# Assign four states to their error curves

For one electron bound to a point nucleus, the Dirac equation gives a smaller mean radius $\langle r\rangle$ than the Schrödinger equation. To leading order in $Z\alpha$, the change in atomic units is

$$\Delta\langle r\rangle \approx -\frac{Z\alpha^2}{4}\left[\frac{6n}{k}-3-\frac{k^2}{n^2}\right],\qquad k=j+\tfrac12 .$$

The curves show what share of the exact contraction this formula misses. Cover the legend and assign $4f_{7/2}$, $2p_{1/2}$, $1s_{1/2}$ and $5d_{3/2}$.

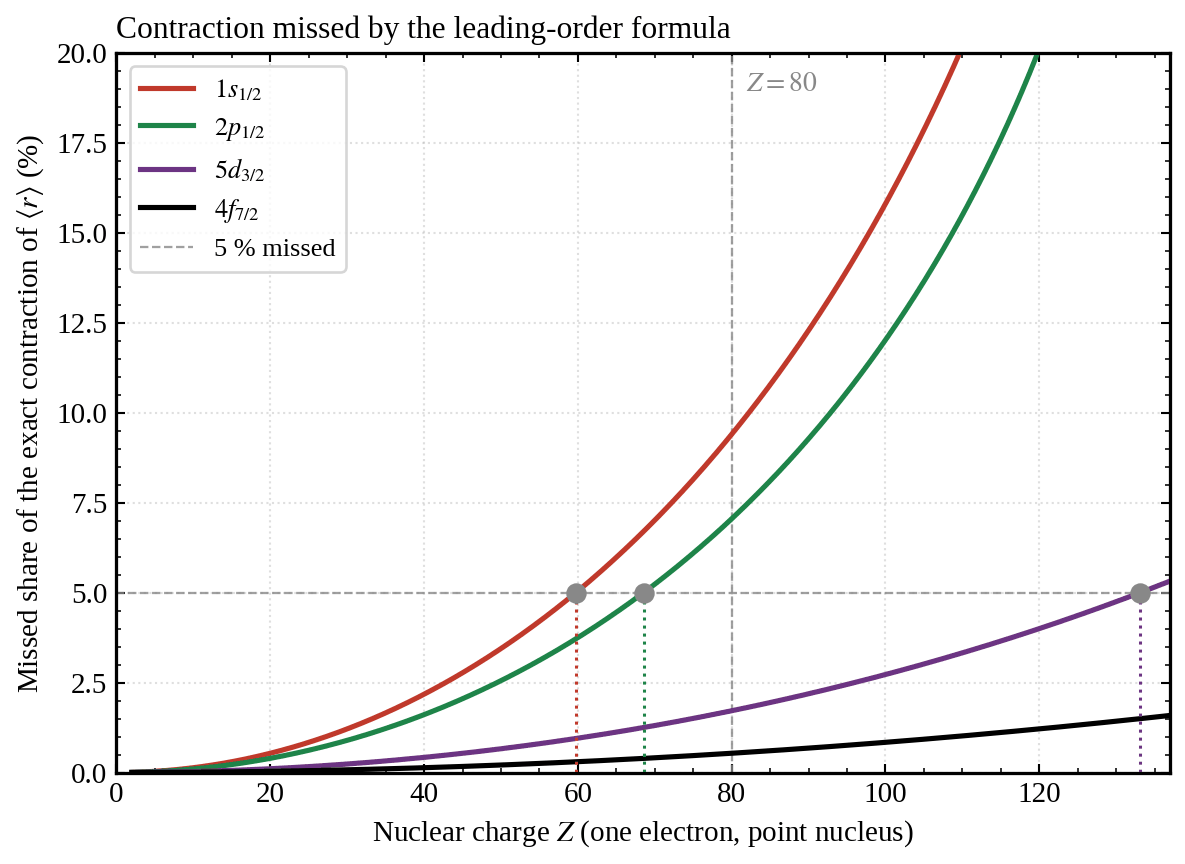

**Line of reasoning**

Start with the two states that have $n=k$. With $\gamma=\sqrt{k^2-Z^2\alpha^2}$, their missed share reduces to

$$\tfrac12\left(1-\frac{\gamma}{n}\right).$$

For $1s_{1/2}$ it reaches 5 % at $\gamma=0.9$, so $Z\alpha=\sqrt{0.19}=0.436$ and $Z\approx60$. Only one grey dot lies there, and it picks out the red curve.

For $4f_{7/2}$ at the right edge, $Z\alpha\approx1$ and $\gamma/n\approx\sqrt{15}/4=0.968$. The missed share is 1.6 %, where the black curve ends.

Green and purple remain. For $k=1$, $\gamma$ falls to zero with a diverging slope as $Z\alpha\to1$; for $k=2$ it only falls from 2 to 1.73. The curve that leaves through the top of the frame is therefore $2p_{1/2}$, and the one that stays low is $5d_{3/2}$.

The list of candidates matters here: the exact shift depends only on $n$ and $k$, so $2s_{1/2}$ would trace the green curve too, and $5p_{3/2}$ the purple one.

**Where the formula is good enough**

If 5 % of the contraction may be missed, the formula serves all four states up to $Z\approx59$. The second dot sets the limit for $2p_{1/2}$. For $5d_{3/2}$ the limit lies beyond the heaviest known element, $Z=118$, and $4f_{7/2}$ stays within tolerance across the whole plot.